\section*{Worked problem: dividing SiC MOS capacitors between two stress voltages}

\subsection*{Statement}

A lot of $N=80$ SiC MOS capacitors of equal area is available for a constant-voltage breakdown test. Each capacitor is held at one of two gate voltages, $V_L=35$~V or $V_H=45$~V, until its oxide breaks down. Every breakdown time is recorded: the data are complete, with no censoring. The life is wanted at the use voltage $V_U=20$~V. Stress and use are at the same temperature.

The model has three premises.
\begin{itemize}
\item[P1.] Breakdown times $t$ are independent and follow a Weibull distribution with characteristic life $\eta$ and shape $\beta$:
\begin{equation}
F(t)=1-\exp\left[-(t/\eta)^{\beta}\right].
\label{eq:weibull}
\end{equation}
\item[P2.] The shape is known and is the same at all voltages. Its assumed value is $\beta=3$.
\item[P3.] From use to the higher stress, log life is linear in a stress variable $x$ that increases with the gate voltage $V$:
\begin{equation}
\ln(\eta/t_0)=a-gx,\qquad t_0=1~\mathrm{s}.
\label{eq:law}
\end{equation}
The constants $a$ and $g$ are unknown. Take $x=V$ in parts (a) to (e).
\end{itemize}
Logarithms are natural, one day is 86400~s, and one year (yr) is 365.25 days (d). The readings in part (d) are made up for the exercise. All numerical results belong to this model, not to a measured SiC process.

\begin{itemize}
\item[(a)] Derive the variance of the least-squares estimate of mean log life at $x_U$, for $x_U<x_L<x_H$. Find the split of the lot that minimises it, and the minimum.
\item[(b)] Find the excess variance of an equal split, and of the optimal split with the two groups interchanged. Which splits keep the relative excess at or below $\delta=0.1$?
\item[(c)] Can intermediate voltages lower the variance? Evaluate a plan with 30 capacitors at each of $V_L$ and $V_H$ and 20 at $V_M=40$~V.
\item[(d)] The optimal plan gives geometric mean breakdown times $\tau_L=540000$~s and $\tau_H=520$~s. Project the time by which a fraction $q=0.0001$ has failed at $V_U$. Give its lower bound at one-sided confidence $C=0.95$, treating the estimation error as normal. Compare with a target of 20~yr.
\item[(e)] A repeat test with the same $N$ lowers $V_L$ to $V_L'=30$~V. Find the new split, the new standard error and the change in duration of the low-voltage test.
\item[(f)] Repeat the allocation for the alternative law with $x=-1/V$. How far does the projection from the readings of (d) move?
\end{itemize}

\subsection*{Solution}

\paragraph{Mean and scatter of log life.}
Put $y=\ln(t/t_0)$ and $u=(t/\eta)^{\beta}$. By \eqref{eq:weibull}, $u$ has density $e^{-u}$ for $u>0$, and
\begin{equation}
y=\ln(\eta/t_0)+\frac{\ln u}{\beta}.
\end{equation}
The moment generating function of $\ln u$ is $\int_0^\infty u^k e^{-u}\,du=\Gamma(1+k)$. The first two derivatives of $\ln\Gamma(1+k)$ at $k=0$ give the mean $-\gamma_E$ and the variance $\pi^2/6$, where $\gamma_E$ is Euler's constant. Hence $y$ has mean and standard deviation
\begin{equation}
\mu(x)=a-\frac{\gamma_E}{\beta}-gx,\qquad
s=\frac{\pi}{\beta\sqrt6}=0.428.
\label{eq:moments}
\end{equation}
The mean is linear in $x$. The scatter $s$ is dimensionless and independent of $x$.

\paragraph{(a) Variance and optimal split.}
Stress $n_L=pN$ capacitors at $x_L$ and $n_H=(1-p)N$ at $x_H$, with $0<p<1$. The group means $\bar y_L$ and $\bar y_H$ are independent, with variances $s^2/n_L$ and $s^2/n_H$.

For a trial line $m(x)$ the sum of squared residuals is
\begin{equation}
Q=Q_0+n_L\left[\bar y_L-m(x_L)\right]^2+n_H\left[\bar y_H-m(x_H)\right]^2,
\label{eq:squares}
\end{equation}
where $Q_0$, the sum of squares about the group means, does not involve the line. The least-squares line therefore passes through both group means. Its value at $x_U$ is
\begin{equation}
\hat\mu_U=(1+\xi)\,\bar y_L-\xi\,\bar y_H,\qquad
\xi=\frac{x_L-x_U}{x_H-x_L}>0.
\label{eq:estimate}
\end{equation}
The ratio $\xi$ is the extrapolation distance in units of the stress interval. Since $\mu$ is linear in $x$, the estimate is unbiased. Independence gives its variance:
\begin{equation}
\sigma^2(p)=\frac{s^2}{N}\left[\frac{(1+\xi)^2}{p}+\frac{\xi^2}{1-p}\right].
\label{eq:var}
\end{equation}

To minimise it, use the identity
\begin{equation}
\frac{A^2}{p}+\frac{B^2}{1-p}=(A+B)^2+\frac{\left[A-(A+B)p\right]^2}{p(1-p)}
\end{equation}
with $A=1+\xi$ and $B=\xi$. Then
\begin{equation}
\sigma^2(p)=\frac{s^2}{N}(1+2\xi)^2\left[1+\frac{(p-p^*)^2}{p(1-p)}\right],
\qquad p^*=\frac{1+\xi}{1+2\xi}.
\label{eq:penalty}
\end{equation}
The second term in the bracket is zero at $p=p^*$ and positive elsewhere. In terms of the stress levels, the optimal fraction at $x_L$ and the least variance are
\begin{equation}
p^*=\frac{x_H-x_U}{x_H+x_L-2x_U},\qquad
\sigma_{\min}^2=\frac{s^2}{N}\left[\frac{x_H+x_L-2x_U}{x_H-x_L}\right]^2.
\label{eq:optimum}
\end{equation}
The premises used are independent and complete data, a mean linear in $x$, constant scatter, fixed levels $x_U<x_L<x_H$, and least-squares estimation. The Weibull form enters \eqref{eq:optimum} through the value of $s$. The fraction $p$ was treated as continuous. Both terms of \eqref{eq:var} are convex in $p$, so if $p^*N$ is not an integer, the best $n_L$ is one of its two integer neighbours, with neither group left empty.

Three consequences follow.
\begin{itemize}
\item The split does not depend on $s$, $a$ or $g$. It can be fixed before any capacitor is stressed.
\item The lower stress gets the larger group, since $p^*-\tfrac12=1/[2(1+2\xi)]>0$. The limits are $p^*\to1$ for $\xi\to0$ and $p^*\to\tfrac12$ for $\xi\to\infty$.
\item A shift or rescaling of $x$ leaves $\xi$ unchanged. A law linear in the oxide field $(V-V_0)/d$, with constant offset $V_0$ and thickness $d$, gives the same plan as $x=V$.
\end{itemize}

With the given voltages,
\begin{equation}
\xi=\frac{15~\mathrm{V}}{10~\mathrm{V}}=1.50,\qquad
p^*=\frac{25~\mathrm{V}}{40~\mathrm{V}}=0.625.
\end{equation}
Stress $n_L=50$ capacitors at 35~V and $n_H=30$ at 45~V. The least variance and the standard error are
\begin{equation}
\sigma_{\min}^2=\frac{(0.4275)^2}{80}
\left[\frac{40~\mathrm{V}}{10~\mathrm{V}}\right]^2=0.0366,
\qquad \sigma_{\min}=0.191.
\end{equation}
One standard error in log life is a factor $e^{\sigma_{\min}}=1.21$ in life.

\paragraph{(b) Cost of other splits.}
By \eqref{eq:penalty}, the relative excess of variance over the minimum is $(p-p^*)^2/[p(1-p)]$. For an equal split,
\begin{equation}
\frac{\sigma^2(1/2)}{\sigma_{\min}^2}=1+\frac{1}{(1+2\xi)^2}=1.0625.
\end{equation}
For interchanged groups, $p=1-p^*$ and
\begin{equation}
\frac{\sigma^2(1-p^*)}{\sigma_{\min}^2}=1+\frac{1}{\xi(1+\xi)}=1.2667.
\end{equation}
At fixed $p$ the variance scales as $1/N$. Each ratio is therefore also the factor by which the lot must grow to recover $\sigma_{\min}$.

The excess is at most $\delta$ when $(p-p^*)^2\le\delta\,p(1-p)$. This quadratic inequality holds between the roots
\begin{equation}
p_\pm=\frac{2p^*+\delta\pm\sqrt{\delta^2+4\delta\,p^*(1-p^*)}}{2(1+\delta)}.
\end{equation}
For $\delta=0.1$ they are $p_-=0.467$ and $p_+=0.760$. Any $n_L$ from 38 to 60 meets the tolerance, and the equal split lies in this range.

The tolerance condition on the split can be read from the plot of $\sigma^2(p)/\sigma_{\min}^2$, given by \eqref{eq:penalty}, against $p$ at fixed $N$ and $\xi=1.50$. The minimum at $p^*=0.625$ is shallow: the curve stays below $1+\delta$ between $p_-=0.467$ and $p_+=0.760$, and the equal split adds only 6.25\,\% to the variance. Outside this range the variance rises ever more steeply as either group becomes small.

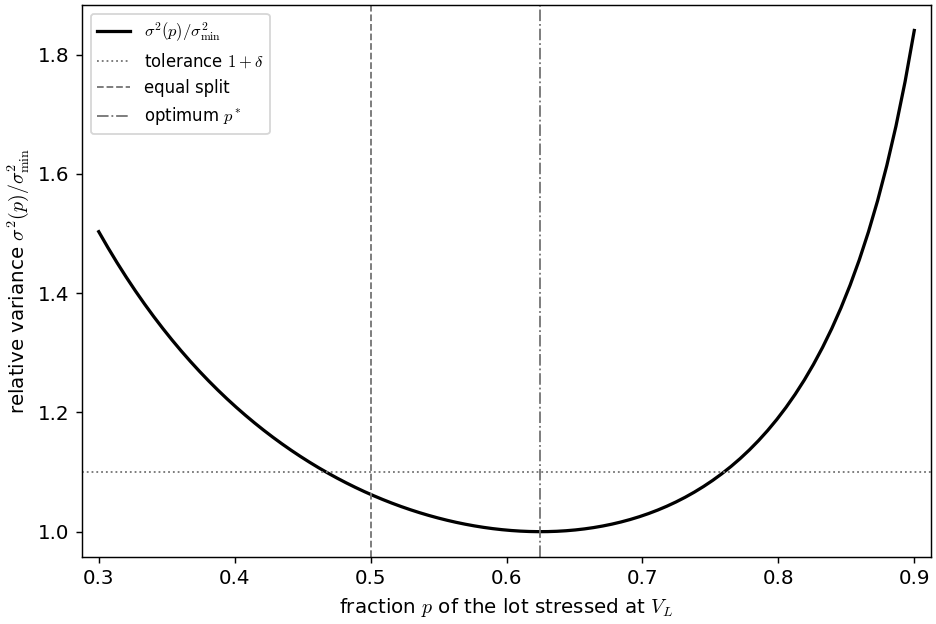

\paragraph{(c) Intermediate voltages.}
Let capacitor $i$ be stressed at any level $x_i$ with $x_L\le x_i\le x_H$. Take any linear estimate $\sum_i c_iy_i$ of $\mu(x_U)$. It is unbiased for all $a$ and $g$ when
\begin{equation}
\sum_i c_i=1,\qquad \sum_i c_ix_i=x_U,
\label{eq:unbiased}
\end{equation}
and its variance is $s^2\sum_i c_i^2$. Introduce the scaled level
\begin{equation}
v=\frac{2x-x_H-x_L}{x_H-x_L},
\end{equation}
so that $|v_i|\le1$ and $v_U=-(1+2\xi)$. The conditions \eqref{eq:unbiased} give $\sum_i c_iv_i=v_U$. The triangle and Cauchy--Schwarz inequalities then give
\begin{equation}
1+2\xi=\Bigl|\sum_i c_iv_i\Bigr|\le\sum_i|c_i|\le\Bigl(N\sum_i c_i^2\Bigr)^{1/2}.
\end{equation}
Square and multiply by $s^2/N$: the variance is at least $\sigma_{\min}^2$. Equality in the last step needs all $|c_i|$ equal, and hence nonzero. Equality in the preceding step then needs $|v_i|=1$ for every capacitor. A plan with any capacitor at an intermediate level thus has a larger variance than \eqref{eq:optimum}, for every linear unbiased estimate.

The plan of (a) attains the bound. Its weights are $(1+\xi)/n_L$ and $-\xi/n_H$, both of magnitude $(1+2\xi)/N=0.0500$.

For the three-voltage plan the least-squares weights are $c_i=1/N+(x_U-\bar x)(x_i-\bar x)/S$, where $\bar x$ is the mean of the $x_i$ and $S=\sum_i(x_i-\bar x)^2$. The cross term in $\sum_i c_i^2$ sums to zero, leaving
\begin{equation}
\sigma_3^2=s^2\left[\frac1N+\frac{(x_U-\bar x)^2}{S}\right].
\end{equation}
Here $\bar x=40$~V and $S=1500~\mathrm{V}^2$. Hence $\sigma_3^2=0.0510$, which is 1.40 times the minimum.

\paragraph{(d) Projection to use.}
A geometric mean time $\tau$ satisfies $\bar y=\ln(\tau/t_0)$. The fitted acceleration constant and its standard error are
\begin{equation}
\hat g=\frac{\ln(\tau_L/\tau_H)}{V_H-V_L}
=\frac{6.95}{10~\mathrm{V}}=0.695~\mathrm{V}^{-1},
\end{equation}
\begin{equation}
\sigma_g=\frac{s}{V_H-V_L}\sqrt{\frac1{n_L}+\frac1{n_H}}=0.0099~\mathrm{V}^{-1}.
\end{equation}
Exponentiating \eqref{eq:estimate} gives the geometric mean life at use:
\begin{equation}
\hat\tau_U=\tau_L\left(\frac{\tau_L}{\tau_H}\right)^{\xi}
=540000~\mathrm{s}\times(1038.5)^{1.50}=573~\mathrm{yr}.
\end{equation}
By \eqref{eq:moments}, the characteristic life is
\begin{equation}
\hat\eta_U=\hat\tau_U\,e^{\gamma_E/\beta}=694~\mathrm{yr}.
\end{equation}
Solving $F(t_q)=q$ with \eqref{eq:weibull} gives
\begin{equation}
\hat t_q=\hat\eta_U\left[-\ln(1-q)\right]^{1/\beta}
=694~\mathrm{yr}\times0.0464=32.2~\mathrm{yr}.
\end{equation}
Because $\beta$ is known, $\ln(\hat t_q/t_0)$ differs from $\hat\mu_U$ by a known constant. It has the same standard error $\sigma_{\min}$, and the split of (a) is optimal for every $q$.

Under the normal premise, the error $\ln(\hat t_q/t_q)$ lies below $z\sigma_{\min}$ with probability $C$, where $z=1.645$ is the standard normal quantile for $C=0.95$. The lower confidence bound is
\begin{equation}
t_{q,\mathrm{low}}=\hat t_q\,e^{-z\sigma_{\min}}
=32.2~\mathrm{yr}\times0.730=23.5~\mathrm{yr}.
\end{equation}
The bound exceeds 20~yr: the model capacitors meet the target at the stated confidence.

\paragraph{(e) A lower stress voltage.}
The minimum standard error is $s(1+2\xi)/\sqrt N$, and
\begin{equation}
\frac{\partial(1+2\xi)}{\partial x_L}=\frac{2(x_H-x_U)}{(x_H-x_L)^2}>0.
\end{equation}
Lowering $x_L$ therefore lowers the error. At $V_L'=30$~V, $\xi'=0.667$ and the optimal fraction is 0.714, or 57.1 capacitors. Evaluate \eqref{eq:var} at the two integer neighbours: 57 capacitors at $V_L'$ give $\sigma=0.11153$, and 58 give $\sigma=0.11156$. Choose $n_L'=57$ and $n_H'=23$. To reach the same minimum variance at the original voltages, the lot would have to grow by the factor $[(1+2\xi)/(1+2\xi')]^2=2.94$.

Complete data require waiting for the last breakdown. Let the $n$ capacitors of a group be stressed simultaneously. By independence, the last breakdown time has distribution function $F(t)^n$. Setting this equal to $\tfrac12$ gives the median duration
\begin{equation}
t_{\mathrm{last}}=\eta\left[-\ln\left(1-2^{-1/n}\right)\right]^{1/\beta}.
\end{equation}
The fitted line of (d) supplies the two characteristic lives:
\begin{equation}
\hat\eta_L=\tau_Le^{\gamma_E/\beta}=7.58~\mathrm{d},\qquad
\hat\eta_L'=\hat\eta_L\,e^{\hat g(V_L-V_L')}=244~\mathrm{d}.
\end{equation}
The median duration rises from 12.3~d at 35~V to 401~d at 30~V. The standard error falls by a factor of 1.71, and the low-voltage test lasts 32.5 times as long.

\paragraph{(f) Reciprocal-voltage law.}
The variable $x=-1/V$ increases with $V$ for $V>0$, so the derivation of (a) applies. At the original voltages the extrapolation ratio becomes
\begin{equation}
\tilde\xi=\frac{1/V_U-1/V_L}{1/V_L-1/V_H}=\xi\,\frac{V_H}{V_U}=3.375.
\end{equation}
The optimal fraction is $(1+\tilde\xi)/(1+2\tilde\xi)=0.565$, and the minimum standard error is 0.370. Keeping the split of (a) raises the variance above this law's minimum by 1.6\,\%, by \eqref{eq:penalty}.

By \eqref{eq:estimate}, the same readings now give a projected mean log life that is higher by
\begin{equation}
\Delta\hat\mu_U=(\tilde\xi-\xi)\ln\frac{\tau_L}{\tau_H}=13.0,
\end{equation}
which is 68 times the standard error found in (a). Under either law the fitted line passes through both group means, so \eqref{eq:squares} leaves the same residual $Q_0$. Data at two voltages therefore cannot distinguish the two laws, and the confidence bound of (d) is conditional on P3 with $x=V$.